Two metal contacts to n-type semiconductors differ in both barrier height $\phi$ and donor density $N$. Their conduction-band edges come from a depletion model with smooth donor charge, a sharp depletion edge and no image force. An electron of energy $E$ tunnels from the semiconductor to the metal, and both semiconductors have the same effective mass $m = 0.2$ electron masses. Dashed lines mark three energies, measured from the common Fermi level.

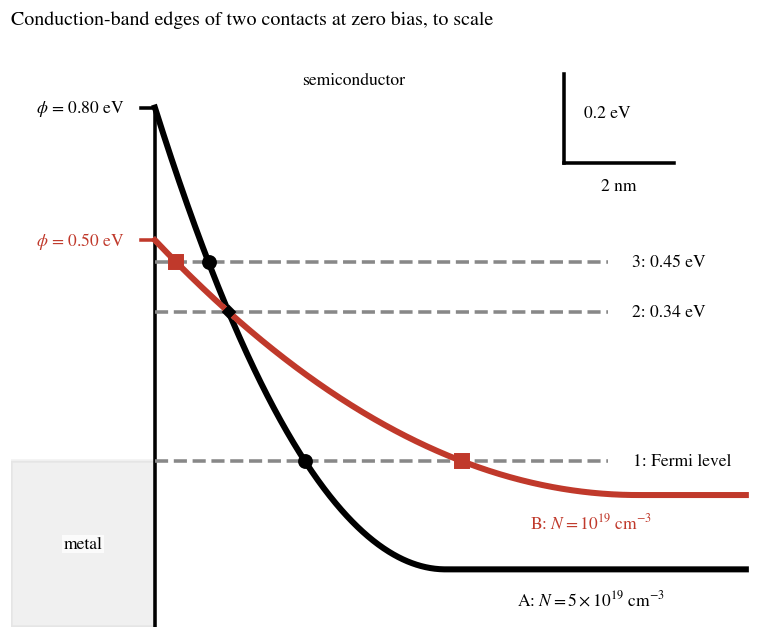

Take the WKB transmission with unit prefactor,

$$T=e^{-S},\qquad S=\frac{2}{\hbar}\int\sqrt{2m\,(U-E)}\;dx,$$

where $U$ is the band edge and the integral runs from the metal to the marker on the curve. **Which contact transmits better at each level?**

- **(i)** A at all three levels
- **(ii)** A at level 1, neither at level 2, B at level 3
- **(iii)** A at level 1, B at levels 2 and 3
- **(iv)** B at all three levels

**Answer: (iii).**

Level 1 is a real contest, because A has the taller barrier and B the longer path. Above this line both profiles are parabolic arcs of similar shape, so $S$ scales roughly as path length times $\sqrt{\phi}$. Measured against the 2 nm bar, the red path is about twice the black one. The height favours B by only $\sqrt{0.80/0.50}\approx1.26$, so B's exponent is larger by about $2/1.26\approx1.6$. The full integrals give $S\approx6.9$ for A and $10.8$ for B: A transmits about 50 times better.

**Why the others fail**

- **(i)** fails at level 3. The red square lies closer to the metal than the black circle, and the red edge is lower all along its path. B wins on length and height together, despite its lighter doping.
- **(ii)** fails at level 2. The shared diamond makes the path lengths equal, but $S$ also counts the height above the dashed line. Everywhere between the metal and the diamond, black lies above red, so A has the larger exponent.
- **(iv)** fails at level 1, where the square root weakens B's advantage in height while its extra length counts in full.

The energy of equal transmission therefore lies between levels 1 and 2, below the crossing of the curves: A must have the *shorter* path to make up for its taller barrier. For electrons at the Fermi level, A is the better contact; for those at level 2 or 3, B is.